CONDUCTIVITY SCALING AND THE HARRIS–CHAYES BOUND IN STRESS-TUNED Si:P

For a continuous metal–insulator transition in d > 2 dimensions, conductance scaling gives a zero-temperature conductivity σ ∝ δ^μ with μ = ν(d−2). Independently placed donors force ν ≥ 2/d. In three dimensions these combine to μ ≥ 2/3. The problems below derive both parts and then use them to compare μ = 0.5 with μ ≈ 1 for phosphorus-doped silicon tuned by stress.

Conventions
• δ is the dimensionless distance from the transition, positive in the metal.
• t = T/T₀ is the temperature divided by a fixed reference temperature.
• ξ ∝ |δ|^(−ν) is the correlation length, and z is the dynamical exponent; ν and z are positive.
• n is the donor density, S the stress, and σ the conductivity.
• ln is the natural logarithm.

PROBLEM 1. The scaling form

Premises: the transition lies at δ = 0, t = 0. When lengths are measured in a unit b times larger, δ becomes δb^(1/ν) and t becomes tb^z, while the conductance of a given block stays the same. No other parameter matters near the transition. Find the form of σ(δ,t).

Solution

A cube of edge L has conductance G = σL^(d−2). In the new unit its edge is L/b. Equal conductance means

σ(δ,t) L^(d−2) = σ(δb^(1/ν), tb^z) (L/b)^(d−2),

and therefore

σ(δ,t) = b^(−(d−2)) σ(δb^(1/ν), tb^z).   (A)

The factor b is free. Choosing b = t^(−1/z) sets the second argument to 1:

σ(δ,t) = t^((d−2)/z) f(δ/t^(1/(νz))), with f(y) = σ(y,1).   (B)

A model function that satisfies (A) is

σ(δ,t) = { [δ + √(δ² + 4t^(2/(νz)))]/2 }^(ν(d−2)),

in units of a fixed conductivity. Under the rescaling the curly bracket gains a factor b^(1/ν), so its power gains b^(d−2), which the prefactor in (A) cancels.

PROBLEM 2. The zero-temperature exponent

Assume that σ(1,t) tends to a finite positive value σ(1,0) as t → 0. Find σ(δ,0) in the metal, and the behaviour of f at large argument.

Solution

For δ > 0 choose b = δ^(−ν) in (A). The first argument becomes 1:

σ(δ,t) = δ^(ν(d−2)) σ(1, tδ^(−νz)).

At fixed δ the second argument vanishes as t → 0, so

σ(δ,0) = σ(1,0) δ^μ, with μ = ν(d−2).   (C)

Setting t = 1 and δ = y in the same relation gives f(y) → σ(1,0) y^(ν(d−2)) for y → ∞. Inserted into (B), this power cancels the prefactor t^((d−2)/z), as a finite limit requires.

In three dimensions μ = ν. The model function of Problem 1 tends to δ^(ν(d−2)) for δ > 0 and to zero for δ < 0, so it describes a metal on one side and an insulator on the other.

PROBLEM 3. How sharply can a block sense the donor density?

Donors are placed independently with uniform mean density n. Take a block of volume L^d at fixed stress, and any yes/no property A fixed by the donor positions in it, for example "the zero-temperature conductance exceeds a chosen threshold". Bound the change of the probability P of A when n changes.

Solution

The number M of donors in the block follows a Poisson distribution with mean m = nL^d:

p_M = e^(−m) m^M / M!.

Let a_M be the probability of A when M donors sit at independent random positions. It does not depend on n, so P = Σ p_M a_M. Since m dp_M/dm = (M − m)p_M,

dP/d(ln n) = Σ (M − m) p_M a_M = Σ (M − m) p_M (a_M − P).

The last step uses Σ (M − m)p_M = 0. Now apply the Cauchy–Schwarz inequality. The Poisson variance is Σ (M − m)²p_M = m. Because 0 ≤ a_M ≤ 1,

Σ p_M (a_M − P)² ≤ P − P² ≤ 1/4.

Together these give

|dP/d(ln n)| ≤ √m / 2.   (D)

At fixed L, d(ln n) = dm/m. Integrating (D) between two densities n₁ < n₂ gives

|P₂ − P₁| ≤ √m₂ − √m₁.   (E)

The growth with √m cannot be improved for general properties. For the property "M ≥ k" the derivative is e^(−m) m^k/(k−1)!. At m = k Stirling's formula turns this into √(k/(2π)) for large k, which is again proportional to √m.

Interactions between electrons may influence a_M in any way. The bound uses nothing about a_M beyond its being a probability independent of n.

PROBLEM 4. The bound on ν and μ

Let n_c be the critical density at the given stress and δ = n/n_c − 1. Assume that for large blocks P depends on δ and L through one combination, P → Φ(δL^(1/ν)) as L → ∞ at fixed argument, with the same ν as in Problem 1. Assume also that Φ is not constant on the metallic side: |Φ(x₁) − Φ(0)| = c > 0 for some x₁ > 0. Find the permitted values of ν and μ.

Solution

Compare the densities n_c and n_c(1 + δ₁), with δ₁ = x₁L^(−1/ν). The change in P tends to c as L grows. By (E) it is at most

√(n_c L^d) [√(1 + δ₁) − 1] ≤ ½ √(n_c L^d) δ₁ = ½ x₁ √n_c L^(d/2 − 1/ν).

If d/2 < 1/ν, the right side tends to zero while the left side tends to c > 0, a contradiction. Hence

ν ≥ 2/d.   (F)

With (C) and d > 2,

μ ≥ 2(d−2)/d, and in three dimensions μ ≥ 2/3.   (G)

The same condition follows from comparing fluctuations. In a volume ξ^d the relative standard deviation of the donor number is (nξ^d)^(−1/2). Divided by δ it scales as δ^(dν/2 − 1). This ratio stays bounded as δ → 0 when ν ≥ 2/d and diverges when ν < 2/d.

PROBLEM 5. Does tuning by stress avoid the bound?

One sample with fixed donor density n is driven through the transition by stress. Let the critical density n_c(S) be a differentiable function that falls with S. Relate δ to S and decide whether (G) still applies.

Solution

The distance from the transition is δ = n/n_c(S) − 1. The critical stress S_c satisfies n_c(S_c) = n. To first order in S − S_c,

δ = κ(S − S_c), with κ = −n_c′(S_c)/n_c(S_c) > 0.

Thus σ(T=0) ∝ (S − S_c)^μ with the μ of (C). The donors remain randomly placed while the stress changes, and the derivation of (F) compares densities at one fixed stress. It therefore applies at each stress on the transition line, and (G) holds for stress tuning too.

For a numerical model take n_c(S) = n₀(1 − S/S₁), with assumed n₀ = 3.7 × 10¹⁸ cm⁻³ and S₁ = 2 GPa, and an assumed sample density n = 3.5 × 10¹⁸ cm⁻³. Then

S_c = S₁(1 − n/n₀) = 0.108 GPa,
κ = n₀/(nS₁) = 0.529 GPa⁻¹.

PROBLEM 6. How a misplaced critical stress changes the exponent

Let the zero-temperature conductivity be σ = A(S − S_c)^μ with A > 0. An analysis places the critical stress too far into the metal, at S_c + s with s > 0, and plots ln σ against ln x, where x = S − S_c − s. Which slope does it find?

Solution

In terms of x, σ = A(x + s)^μ. The local slope is

d(ln σ)/d(ln x) = μx/(x + s),

which is smaller than μ for every x > 0 and equals μ/2 at x = s.

Now take the slope between the end points x = s/q and x = sq, with q > 1. The ratio of the two values of x + s is (q + 1)/(1/q + 1) = q, and the ratio of the two values of x is q². The end-to-end slope is therefore

μ ln q / ln q² = μ/2,

whatever q is. A true exponent of 1 then appears as 1/2.

The error leaves a trace: at the claimed critical stress, x = 0, the zero-temperature conductivity is As^μ > 0. At the true critical stress it vanishes.

PROBLEM 7. Reading μ from finite temperatures

In three dimensions, let f be differentiable at 0 with f(0) > 0 and f′(0) > 0. Show how data taken at S_c give μ without an extrapolation to T = 0.

Solution

At S = S_c equation (B) gives σ = f(0) t^(1/z). Its logarithmic stress derivative there is

g = ∂(ln σ)/∂S = κ [f′(0)/f(0)] t^(−1/(νz)).

Take two temperatures T₁ < T₂ and form the ratios r_σ = σ(T₂)/σ(T₁) and r_g = g(T₂)/g(T₁). Then

ln r_σ = (1/z) ln(T₂/T₁),
ln r_g = −(1/(νz)) ln(T₂/T₁),

and dividing the two lines gives

μ = ν = −ln r_σ / ln r_g.   (H)

As an exercise with made-up readings, let T₁ = 0.1 K, T₂ = 0.8 K, r_σ = 2.1 and r_g = 0.48. The result is z = 2.80 and μ = 1.01, which satisfies (G). For μ = 0.5 the same r_σ would require r_g = r_σ^(−2) = 0.227, so the stress derivative separates the two candidate exponents.

PROBLEM 8. The verdict on stress-tuned Si:P

Two exponents are proposed for stress-tuned Si:P: μ = 0.5 and μ ≈ 1. Decide which can hold as δ → 0 under the premises above. Then find how close to the transition the other could still describe the model sample of Problem 5.

Solution

Bulk Si:P has d = 3, so μ = ν and the lower limit is 2/3. The value 0.5 lies below it and is excluded as the asymptotic exponent. The value 1 lies above it and is permitted; the bound does not select it among the other permitted values.

For the second question, define ξ as the block size at which P differs by c from its value at the critical density for the same stress. The scaling form of Problem 4 gives ξ = ξ₀δ^(−ν). The sample has mean donor number nξ³ in such a block, and the critical density gives nξ³/(1 + δ). By (E),

c ≤ √(nξ³) [1 − (1 + δ)^(−1/2)] ≤ ½ √(nξ³) δ = ½ √(nξ₀³) δ^(1 − 3ν/2).   (I)

For ν = 1/2 the last power is δ^(1/4), which vanishes at the transition. Condition (I) then requires

δ ≥ δ_min = (2c)⁴/(nξ₀³)².

With assumed ξ₀ = 6 nm and c = 0.25, the model has nξ₀³ = 0.756 and δ_min = 0.109. The corresponding stress is

S_min = S₁[1 − n/(n₀(1 + δ_min))] = 0.295 GPa,

which is 0.186 GPa above S_c. Between S_c and S_min the law with ν = 1/2 contradicts the randomness of the donors. These numbers belong to the model with its assumed parameters.

For ν = 1 the last power in (I) is δ^(−1/2). It grows toward the transition, so (I) sets no lower limit on δ.

The plot below shows the last expression in (I), ½ √(nξ₀³) δ^(1 − 3ν/2), against δ for three values of ν, with nξ₀³ = 0.756 and c = 0.25 held fixed. Toward the transition the curve for ν = 1/2 drops below c at δ_min = 0.109, while the curve for ν = 1 rises. The limiting case ν = 2/3 gives a level line, which in this model lies above c.

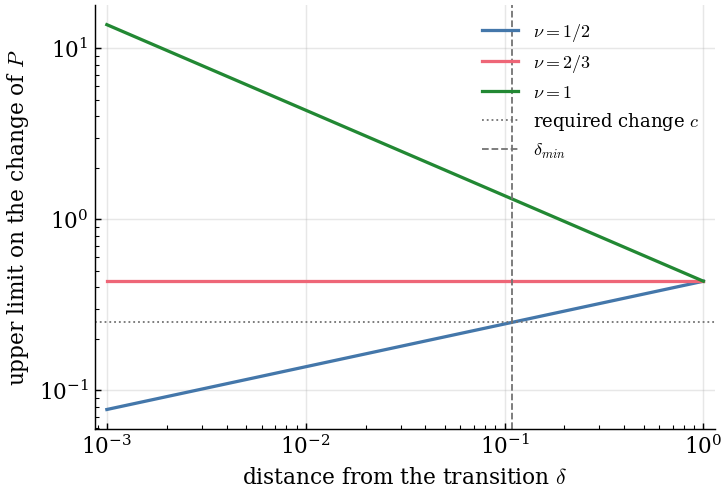

A slope of 0.5 in stress-tuned data can therefore be a slope over a limited range, or the result of a misplaced critical stress as in Problem 6. If it persisted down to δ → 0 with S_c correctly placed, at least one premise would have to go: the conductance scaling behind μ = ν, the independent placement of the donors, the smooth relation between stress and δ, or the description of P and σ by one common ν. An exponent near 1 requires none of these changes.